# Spin accumulation and magnetoresistance in a double barrier

**Student:** The stack is CoFeB/MgO/Cu/MgO/CoFeB. Each MgO barrier touches one ferromagnet and one copper layer. Copper has no magnetisation in this problem, so how can either barrier know whether the two outer magnetisations are parallel?

**Lecturer:** Through the spin populations of the copper. Let me fix the model, and then the dependence follows from counting electrons.

1. The two barriers are equal, and the outer ferromagnets are equal. Their magnetisations are parallel (P) or antiparallel (AP).
2. Tunnelling is sequential. An electron loses its phase memory in the centre, so each barrier has its own golden-rule rate.
3. Tunnelling conserves spin. The squared matrix element $|t|^2$ and all densities of states are constant over the energies that carry current, and $|t|^2$ is the same for both spins.
4. Each ferromagnet is a reservoir with one electrochemical potential for both spins. In the centre, spin $s$ has its own electrochemical potential $\mu_s$, uniform across the layer. All Fermi functions have the same temperature.
5. The resistance of the metal layers and the single-electron charging energy are set to zero.
6. At first, no spin flips occur in the centre.

I take $e>0$. The left electrode has $\mu_L=eV$ with $V>0$, and the right one has $\mu_R=0$. Electrons then flow from left to right, and $I$ denotes the magnitude of the electric current. "Up" means the majority spin of the left ferromagnet.

**Student:** And the polarisation?

**Lecturer:** It belongs to the densities of states of a ferromagnet, $N_+$ for majority and $N_-$ for minority electrons:

$$P=\frac{N_+-N_-}{N_++N_-},\qquad N_\pm=\frac{N}{2}(1\pm P),\qquad N=N_++N_-,\qquad 0<P<1.$$

## The law of one barrier

**Student:** You will want to write Ohm's law for each spin. Why is that allowed, if the two spins in the copper have different potentials?

**Lecturer:** Let us derive it. Take the left barrier. Let $N_C$ be the density of states of the centre per spin, and $N_s$ that of the ferromagnet for spin $s$. The net number of electrons of spin $s$ crossing per unit time is

$$J_s=\frac{2\pi}{\hbar}|t|^2N_sN_C\int\left[f_L(1-f_s)-f_s(1-f_L)\right]dE .$$

The products $f_Lf_s$ cancel, which leaves $\int(f_L-f_s)\,dE$. Call this integral $K(\mu_L)$ at fixed $\mu_s$. Since $f_L$ depends on $E-\mu_L$,

$$\frac{dK}{d\mu_L}=-\int\frac{\partial f_L}{\partial E}\,dE=1 ,$$

because the Fermi function falls from 1 to 0. Also $K=0$ at $\mu_L=\mu_s$, where the two functions coincide. Hence $K=\mu_L-\mu_s$, at any temperature, and

$$eJ_s=\frac{G_s}{e}(\mu_L-\mu_s),\qquad G_s=\frac{2\pi e^2}{\hbar}|t|^2N_sN_C .$$

With $G=G_++G_-$ for the whole barrier, the definition of $P$ gives

$$G_\pm=\frac{G}{2}(1\pm P).$$

The right barrier obeys the same law with $\mu_s-\mu_R$ as the driving difference.

**Student:** Then $G$ is the same for either direction of the magnetisation. Reversing a magnet swaps $G_+$ and $G_-$, and the sum stays. Two barriers in series give $2/G$ in both states. There is no magnetoresistance.

**Lecturer:** Your sum assumes that both spins in the centre share one potential. Let us see what steady state demands.

## Parallel magnetisations

**Lecturer:** Without spin flips, the number of electrons of each spin in the centre is constant when as many enter as leave. In the parallel state, spin up meets $G_+$ at both barriers:

$$G_+(eV-\mu_\uparrow)=G_+\mu_\uparrow\quad\Rightarrow\quad\mu_\uparrow=\frac{eV}{2}.$$

Spin down meets $G_-$ twice, and the same step gives $\mu_\downarrow=eV/2$. The potentials agree, so your addition of resistances is right here:

$$I_P=\frac{1}{e}\,(G_++G_-)\,\frac{eV}{2}=\frac{GV}{2},\qquad R_P=\frac{2}{G}.$$

## Antiparallel magnetisations

**Student:** Now reverse the right magnet. I would still expect the midpoint potential by symmetry, since the barriers are equal.

**Lecturer:** For the average over spins, yes. For each spin, no. Spin up enters through $G_+$ and leaves through $G_-$. Its balance reads

$$G_+(eV-\mu_\uparrow)=G_-\mu_\uparrow\quad\Rightarrow\quad\mu_\uparrow=\frac{G_+}{G_++G_-}\,eV=\frac{1+P}{2}\,eV .$$

Spin down enters through $G_-$ and leaves through $G_+$:

$$G_-(eV-\mu_\downarrow)=G_+\mu_\downarrow\quad\Rightarrow\quad\mu_\downarrow=\frac{1-P}{2}\,eV .$$

The average is $eV/2$, as you expected. The difference is the spin accumulation:

$$\Delta=\mu_\uparrow-\mu_\downarrow=P\,eV .$$

Spin up enters easily and leaves with difficulty, so its potential rises until the outflow matches the inflow. Spin down does the reverse.

**Student:** A rise for one spin and an equal fall for the other. Shouldn't their effects on the current cancel?

**Lecturer:** They would if the barrier weighted both spins equally. Write $\bar\mu=(\mu_\uparrow+\mu_\downarrow)/2$ and add the two currents through the left barrier:

$$
\begin{aligned}
I&=\frac1e\left[G_+\left(eV-\bar\mu-\frac{\Delta}{2}\right)+G_-\left(eV-\bar\mu+\frac{\Delta}{2}\right)\right]\\
&=\frac{G}{e}\left(eV-\bar\mu\right)-\frac{GP\,\Delta}{2e}.
\end{aligned}
$$

The last step uses $G_+-G_-=GP$. The second term is what your sum of resistances left out. With $\bar\mu=eV/2$ and $\Delta=P\,eV$,

$$I_{AP}=\frac{GV}{2}(1-P^2),\qquad R_{AP}=\frac{2}{G(1-P^2)} .$$

**Student:** I want a check that doesn't use the potentials.

**Lecturer:** Without spin flips, each spin is a separate wire with two resistors in series. In the antiparallel state each wire contains one $1/G_+$ and one $1/G_-$, so the two wires together conduct

$$2\,\frac{G_+G_-}{G_++G_-}=\frac{2}{G}\cdot\frac{G^2}{4}(1-P^2)=\frac{G}{2}(1-P^2).$$

That agrees. The magnetoresistance follows:

$$\boxed{\frac{R_{AP}-R_P}{R_P}=\frac{1}{1-P^2}-1=\frac{P^2}{1-P^2}}$$

## Comparison with one barrier

**Student:** For a single barrier between the same ferromagnets, I remember twice that. Does the second barrier halve the effect?

**Lecturer:** Let us derive the single-barrier value under the same premises. The golden rule now contains the densities of states of two ferromagnets, so each spin conducts in proportion to their product:

$$G_P^{(1)}\propto N_+^2+N_-^2=\frac{N^2}{2}(1+P^2),\qquad G_{AP}^{(1)}\propto 2N_+N_-=\frac{N^2}{2}(1-P^2).$$

The proportionality factor is the same in both states, and therefore

$$\frac{R_{AP}^{(1)}-R_P^{(1)}}{R_P^{(1)}}=\frac{1+P^2}{1-P^2}-1=\frac{2P^2}{1-P^2}.$$

This is the Julliere ratio. The double barrier has half of it for every $P$ between 0 and 1.

**Student:** Is "half" a property of the physics or of the denominator? Suppose I divide by $R_{AP}$.

**Lecturer:** Then the factor changes. The double barrier gives

$$\frac{R_{AP}-R_P}{R_{AP}}=1-(1-P^2)=P^2,$$

and the single barrier gives

$$1-\frac{1-P^2}{1+P^2}=\frac{2P^2}{1+P^2}.$$

Their quotient is $(1+P^2)/2$, which depends on $P$. The factor one half belongs to the convention with $R_P$ in the denominator.

**Student:** What if $P$ approaches 1? Your ratio diverges, though the copper still accepts both spins.

**Lecturer:** The copper accepts them, but each spin must cross both barriers. In the antiparallel state one of the two conductances on each spin's path is $G_-$, which tends to zero. So $I_{AP}$ tends to zero while $I_P$ stays at $GV/2$, and the ratio diverges.

## How long must the spin live?

**Student:** Premise 6 excludes spin flips. If they do occur, with what time must I compare the spin lifetime? And when does my original sum, with no magnetoresistance, come back?

**Lecturer:** Replace premise 6 by a spin relaxation time $\tau_s$, defined by the decay of the population difference in an isolated centre:

$$\frac{d}{dt}(n_\uparrow-n_\downarrow)=-\frac{n_\uparrow-n_\downarrow}{\tau_s}.$$

Here $n_s$ is the number of electrons of spin $s$. Both spins feel the same electrostatic potential, so $n_\uparrow-n_\downarrow=N_C\Delta$. One flip from up to down changes this difference by 2, so the net flip rate from up to down is

$$F=\frac{N_C\Delta}{2\tau_s}=\frac{G_{sf}}{e^2}\Delta,\qquad G_{sf}=\frac{e^2N_C}{2\tau_s}.$$

In the antiparallel state the balances become

$$G_+(eV-\mu_\uparrow)=G_-\mu_\uparrow+G_{sf}\Delta,$$

$$G_-(eV-\mu_\downarrow)+G_{sf}\Delta=G_+\mu_\downarrow .$$

Adding them gives $G\,eV=G(\mu_\uparrow+\mu_\downarrow)$, so $\bar\mu=eV/2$ survives. Subtracting the second from the first, after collecting each potential, gives

$$GP\,eV=G\Delta+2G_{sf}\Delta\quad\Rightarrow\quad\Delta=\frac{P\,eV}{1+x},\qquad x=\frac{2G_{sf}}{G}.$$

**Student:** So $x$ is a ratio of conductances. I asked for a time.

**Lecturer:** Insert $G_{sf}$:

$$x=\frac{\tau_d}{\tau_s},\qquad\tau_d=\frac{e^2N_C}{G}.$$

To see what $\tau_d$ means, set $V=0$ in the antiparallel state and start with some $\Delta$. Each spin can leave through both barriers, with total conductance $G_++G_-=G$. Subtracting the two rate equations gives

$$N_C\frac{d\Delta}{dt}=-\frac{G}{e^2}\Delta-2F\quad\Rightarrow\quad\frac{d\Delta}{dt}=-\left(\frac{1}{\tau_d}+\frac{1}{\tau_s}\right)\Delta .$$

So $\tau_d$ is the time in which the accumulation would escape through the barriers if no spin flipped. It is the dwell time, and the spin lifetime is to be compared with it: since $\Delta=P\,eV/(1+x)$ under bias, more than half of the accumulation without flips survives when $\tau_s>\tau_d$.

**Student:** And the resistance?

**Lecturer:** The formula for the current through the left barrier still holds. Put in the reduced $\Delta$:

$$I_{AP}=\frac{GV}{2}\left(1-\frac{P^2}{1+x}\right).$$

In the parallel state $\Delta=0$ solves the balances with or without flips, so $I_P=GV/2$ is unchanged. Thus

$$\frac{R_{AP}-R_P}{R_P}=\frac{1}{1-P^2/(1+x)}-1=\frac{P^2}{1+x-P^2}.$$

For $x\to0$ this is the boxed result. For $x\to\infty$ it vanishes, and there your original sum of resistances applies. Relative to the boxed value, relaxation removes the fraction

$$1-\frac{1-P^2}{1+x-P^2}=\frac{x}{1+x-P^2}.$$

## A numerical illustration

**Student:** Let me have numbers for the CoFeB/MgO/Cu/MgO/CoFeB stack.

**Lecturer:** We treat a model stack of this kind. Its parameters are assumed, and the results belong to the model:

- polarisation $P=$ 0.6;
- resistance-area product of one barrier $r=$ 2 Ω µm²;
- thickness of the centre $d=$ 5 nm;
- density of states of the centre per spin and volume $\nu=$ 10²² eV⁻¹ cm⁻³;
- spin relaxation time $\tau_s=$ 1 ns.

The applied voltage is 10 mV. For area $A$ we have $G=A/r$ and $N_C=\nu Ad$, so the area cancels in the dwell time:

$$\tau_d=e^2\nu\,d\,r .$$

This gives $\tau_d=$ 16.0 ps and $x=$ 0.0160. The dwell time is shorter than the spin lifetime, so most of the accumulation survives.

| Quantity | No spin relaxation | With the assumed $\tau_s$ |
|---|---:|---:|
| $\Delta$ in the AP state (meV) | 6 | 5.91 |
| $R_PA$ (Ω µm²) | 4 | 4 |
| $R_{AP}A$ (Ω µm²) | 6.25 | 6.20 |
| $(R_{AP}-R_P)/R_P$ (%) | 56.2 | 54.9 |

**Student:** And the single barrier with the same $P$?

**Lecturer:** Its Julliere ratio is 112 %, twice the 56.2 % of the double barrier without relaxation. The assumed spin lifetime lowers the double-barrier value by 2.44 % of itself, to 54.9 %.

The plot below shows the magnetoresistance of the double barrier against the spin relaxation time, with $P=$ 0.6, $r=$ 2 Ω µm², $d=$ 5 nm and $\nu$ held at their assumed values. It is close to zero when $\tau_s$ is much shorter than the dwell time, and it approaches the value without relaxation when $\tau_s$ is much longer. At $\tau_s=\tau_d$ half of the accumulation survives, but the magnetoresistance is only 22.0 %, less than half of its value without relaxation.

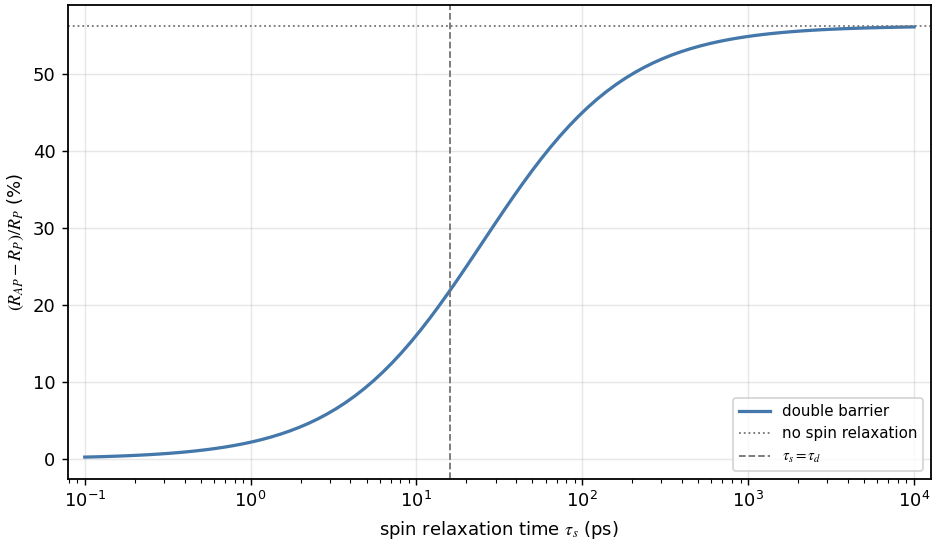

